# Appendix: Intensity of forbidden hyperfine lines of Mn²⁺

**Conventions.** An electron spin $S$ is coupled to one nuclear spin $I$. The static field $B$ lies along $z$, and the axis of an axial zero-field splitting lies in the $zx$ plane at an angle $\theta$ to the field. With $G=g\mu_B B>0$ and isotropic $g$ and $A$, the spin Hamiltonian is

$$H=G S_z+D\left[S_Z^2-\tfrac13 S(S+1)\right]+A\,\mathbf S\cdot\mathbf I,\qquad S_Z=S_z\cos\theta+S_x\sin\theta .$$

$D$ and $A$ are energies, $A\neq0$, and the spin operators are dimensionless. The nuclear Zeeman and quadrupole terms are set to zero. $M$ and $m$ are the electronic and nuclear projections. All results are leading terms for $D/G\to0$ and $A/G\to0$. The microwave field is perpendicular to $B$.

## Problem 1. Transverse electron spin in a level $M$

Find $\langle S_x\rangle$, $\langle S_y\rangle$ and $\langle S_z\rangle$ in the electronic state $|\psi_M\rangle$ to first order in $D/G$, with $A=0$.

**Solution.** Squaring $S_Z$ gives

$$S_Z^2=S_z^2\cos^2\theta+S_x^2\sin^2\theta+\tfrac12\sin2\theta\,(S_zS_x+S_xS_z).$$

$S_x$ connects $M$ with $M\pm1$. The terms $S_z^2$ and $S_x^2$ connect $M$ with $M$ and $M\pm2$, so they do not contribute to $\langle S_x\rangle$ in first order. The last term, $V=\frac12D\sin2\theta\,(S_zS_x+S_xS_z)$, has the elements

$$V_{M,M'}=\tfrac12D\sin2\theta\,(M+M')\,(S_x)_{M,M'},\qquad |(S_x)_{M,M\pm1}|^2=\tfrac14\left[S(S+1)-M(M\pm1)\right].$$

The unperturbed energies give $E_M-E_{M\pm1}=\mp G$. First-order perturbation theory then yields

$$\langle S_x\rangle_M=2\sum_{M'=M\pm1}\frac{V_{M,M'}(S_x)_{M',M}}{E_M-E_{M'}}$$

$$=\frac{D\sin2\theta}{4G}\Big\{(2M-1)[S(S+1)-M(M-1)]-(2M+1)[S(S+1)-M(M+1)]\Big\}.$$

The brace equals $6M^2-2S(S+1)$, so

$$\boxed{\langle S_x\rangle_M=\frac{D\sin2\theta}{2G}\left[3M^2-S(S+1)\right]}$$

The elements of $V$ are real and those of $S_y$ are imaginary, so $\langle S_y\rangle_M=0$ in this order. $S_z$ is diagonal in the unperturbed basis, so its first-order correction vanishes and $\langle S_z\rangle_M=M$.

## Problem 2. Tilt of the nuclear quantisation axis

Find the axis along which the nuclear spin is quantised when the electron is in the level $M\neq0$.

**Solution.** To first order in $A$, the hyperfine term is projected onto $|\psi_M\rangle$:

$$H_M^{\rm nuc}=A\left(\langle S_z\rangle_M I_z+\langle S_x\rangle_M I_x\right)=AM\,(I_z+\varphi_M I_x),$$

$$\varphi_M=\frac{\langle S_x\rangle_M}{M}=\frac{D\sin2\theta}{2G}\left[3M-\frac{S(S+1)}{M}\right].$$

A rotation about $y$ obeys

$$e^{-i\varphi I_y}I_z\,e^{i\varphi I_y}=I_z\cos\varphi+I_x\sin\varphi ,$$

which equals $I_z+\varphi I_x$ to first order in $\varphi$. The nuclear axis is therefore tilted from $z$ towards $x$ by the angle $\varphi_M$. The states and their hyperfine energies are

$$|M,m\rangle=|\psi_M\rangle\,e^{-i\varphi_MI_y}|m\rangle,\qquad E^{\rm hf}_{M,m}=AMm .$$

Here $m$ is the projection on the tilted axis. The constant $A$ has cancelled from $\varphi_M$, so the tilt depends on neither its size nor its sign.

## Problem 3. Relative intensity of the forbidden line

Find the squared transition moment of $(M,m)\to(M-1,m-1)$ relative to that of the allowed line $(M,m)\to(M-1,m)$, for $M\neq0,1$.

**Solution.** The microwave field acts on the electron spin through a transverse component $S_\perp$. The transition moment factorises:

$$\langle M-1,m'|S_\perp|M,m\rangle=\langle\psi_{M-1}|S_\perp|\psi_M\rangle\,\langle m'|e^{-i\delta I_y}|m\rangle,\qquad \delta=\varphi_M-\varphi_{M-1}.$$

The electronic factor is common to both lines and cancels in the ratio. The difference of the two tilts is

$$\delta=\frac{D\sin2\theta}{2G}\left[3-\frac{S(S+1)}{M}+\frac{S(S+1)}{M-1}\right]=\frac{3D\sin2\theta}{2G}\left[1+\frac{S(S+1)}{3M(M-1)}\right].$$

Since $-i\delta I_y=-\frac{\delta}{2}(I_+-I_-)$, the nuclear factor to first order in $\delta$ is

$$\langle m-1|e^{-i\delta I_y}|m\rangle=\frac{\delta}{2}\sqrt{I(I+1)-m(m-1)},$$

while the diagonal element is 1. Squaring gives the Bleaney–Rubins intensity:

$$\boxed{R=\left(\frac{3D\sin2\theta}{4g\mu_BB}\right)^2\left[1+\frac{S(S+1)}{3M(M-1)}\right]^2\left[I(I+1)-m(m-1)\right]}$$

The premise for the nuclear factor is $R\ll1$. The partner line $(M,m-1)\to(M-1,m)$ has a nuclear factor of the same magnitude, hence the same $R$.

## Problem 4. The central sextet of Mn²⁺

Model Mn²⁺ by $S=I=5/2$. Evaluate $R$ for $M=1/2\to-1/2$, compare it with the other fine-structure transitions, and locate the forbidden lines.

**Solution.** With $S(S+1)=35/4$, the two tilts are

$$\varphi_{\pm1/2}=\mp\frac{8D\sin2\theta}{G}.$$

They are opposite, so $\delta=-16D\sin2\theta/G$ and $(\delta/2)^2=64(D\sin2\theta/G)^2$. Hence

$$\boxed{R_m=64\left(\frac{D\sin2\theta}{g\mu_BB}\right)^2\left(\frac{35}{4}-m^2+m\right)}$$

The last bracket takes these values:

| $m\to m-1$ | $\frac52\to\frac32$ | $\frac32\to\frac12$ | $\frac12\to-\frac12$ | $-\frac12\to-\frac32$ | $-\frac32\to-\frac52$ |
|---|---|---|---|---|---|
| bracket | 5 | 8 | 9 | 8 | 5 |

For the other electronic transitions, the formula of Problem 3 replaces the factor 64 as follows:

| $M\to M-1$ | factor |
|---|---|
| $\frac12\to-\frac12$ | 64 |
| $\frac32\to\frac12$ and $-\frac12\to-\frac32$ | 121/9 |
| $\frac52\to\frac32$ and $-\frac32\to-\frac52$ | 16/9 |

At equal $D$, $\theta$, $B$ and $m$, the central transition thus has the largest relative forbidden intensity.

The positions follow from $E^{\rm hf}=AMm$. The allowed central line has the transition energy $G+Am$. Both $(\frac12,m)\to(-\frac12,m-1)$ and $(\frac12,m-1)\to(-\frac12,m)$ have the energy

$$G+\tfrac12A\,[m+(m-1)]=G+A\left(m-\tfrac12\right).$$

To first order in $A$ the two forbidden lines therefore coincide midway between the neighbouring allowed lines $m$ and $m-1$. Their combined intensity, relative to one allowed line, is $2R_m$.

## Problem 5. Random orientation and distributed $D$

The centres have randomly oriented axes, and $D$ is distributed independently of orientation with mean $\bar D$ and standard deviation $\sigma$. Find the ratio of the integrated intensities of one forbidden and one allowed central line at fixed microwave frequency $\nu$. Assume $k_BT\gg h\nu$.

**Solution.** At $k_BT\gg h\nu$ the population difference has the same leading value for all lines at fixed $\nu$. In leading order every transition energy also has the slope $g\mu_B$ in $B$, so a field sweep weights the lines equally. The allowed line contributes the same intensity for each centre in this order, and the required ratio is the average of $R_m$ over centres.

The average over directions is

$$\overline{\sin^22\theta}=\frac12\int_0^\pi\sin^22\theta\,\sin\theta\,d\theta=4\left(\frac13-\frac15\right)=\frac{8}{15}.$$

The average over the distribution is $\overline{D^2}=\bar D^2+\sigma^2$. Resonance gives $g\mu_BB=h\nu$ in leading order. Therefore

$$\boxed{\bar R_m=\frac{512}{15}\,\frac{\bar D^2+\sigma^2}{(h\nu)^2}\left(\frac{35}{4}-m^2+m\right)}$$

The premise is that the weight of the distribution lies where $R_m\ll1$. The spread enters through the second moment, so a distribution with $\bar D=0$ and $\sigma>0$ still produces forbidden lines.

## Problem 6. Mn²⁺ in hexagonal CdS nanocrystals

Consider a model of randomly oriented hexagonal CdS nanocrystals containing isolated Mn²⁺ centres. The axis of $D$ is the hexagonal axis of each crystal. The parameters $\bar D/h=$ 60 MHz and $\sigma/h=$ 40 MHz of a normal distribution are assumed.

(a) Find the combined intensity of each forbidden pair relative to one allowed line at 9.5 GHz and 34 GHz.

(b) Find the error made by replacing the distribution with its mean.

(c) In another sample of the same model, the pair midway between the allowed lines $m=\frac12$ and $m=-\frac12$ has the made-up relative intensity 4 % at 9.5 GHz. Find the root-mean-square $D$, and find $\sigma$ if $\bar D$ keeps its assumed value.

**Solution.** (a) The root-mean-square value is $\sqrt{\overline{D^2}}/h=$ 72.1 MHz. The combined intensities $2\bar R_m$ are:

| Pair between allowed lines | at 9.5 GHz | at 34 GHz |
|---|---|---|
| $\frac52$ and $\frac32$ | 1.97 % | 0.154 % |
| $\frac32$ and $\frac12$ | 3.15 % | 0.246 % |
| $\frac12$ and $-\frac12$ | 3.54 % | 0.276 % |
| $-\frac12$ and $-\frac32$ | 3.15 % | 0.246 % |
| $-\frac32$ and $-\frac52$ | 1.97 % | 0.154 % |

The higher frequency lowers every entry by the factor 12.8, the squared ratio of the frequencies.

The premise $R_m\ll1$ can be checked at the least favourable orientation, $\sin^22\theta=1$. For $m=\frac12$ and $D$ at its root-mean-square value, the lower frequency gives $R_m=576\,\overline{D^2}/(h\nu)^2=$ 0.0332.

(b) Using $\bar D^2$ in place of $\bar D^2+\sigma^2$ makes all forbidden intensities too small by the factor $1+\sigma^2/\bar D^2=$ 1.44.

(c) Write $r$ for the relative intensity of the pair. For $m=\frac12$ the bracket is 9, so

$$r=2\cdot9\cdot\frac{512}{15}\,\frac{\overline{D^2}}{(h\nu)^2},\qquad \sqrt{\overline{D^2}}=h\nu\sqrt{\frac{15\,r}{18\cdot512}} .$$

This gives $\sqrt{\overline{D^2}}/h=$ 76.7 MHz. With the assumed mean, the spread is

$$\sigma=\sqrt{\overline{D^2}-\bar D^2},$$

or $\sigma/h=$ 47.7 MHz.

Without the assumption about $\bar D$, the reading fixes the sum $\bar D^2+\sigma^2$ but not its two parts. A distribution centred at zero with $\sigma/h=$ 76.7 MHz gives the same pair intensity. The other four pairs do not separate the two cases, because their intensities contain the same sum multiplied by the fixed brackets of Problem 4.

A distribution with the assumed mean $\bar D/h=$ 60 MHz is compared here with one centred at zero, through the relative intensity of the pair between $m=\frac12$ and $m=-\frac12$ as a function of $\sigma/h$ at 9.5 GHz. Both curves reach the reading of 4 %, the first at $\sigma/h=$ 47.7 MHz and the second at 76.7 MHz.

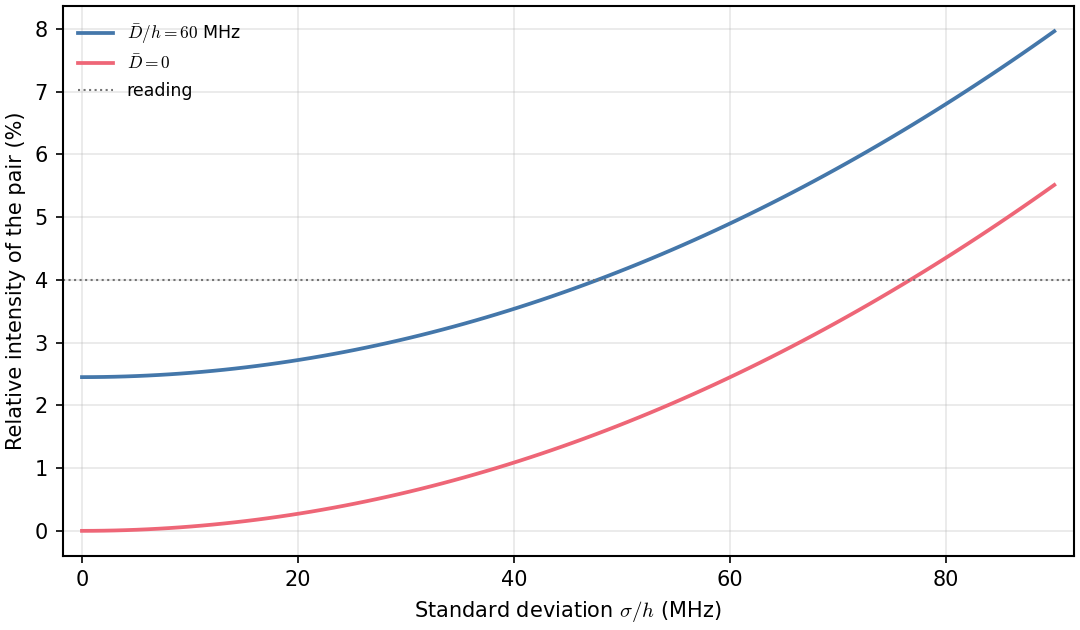

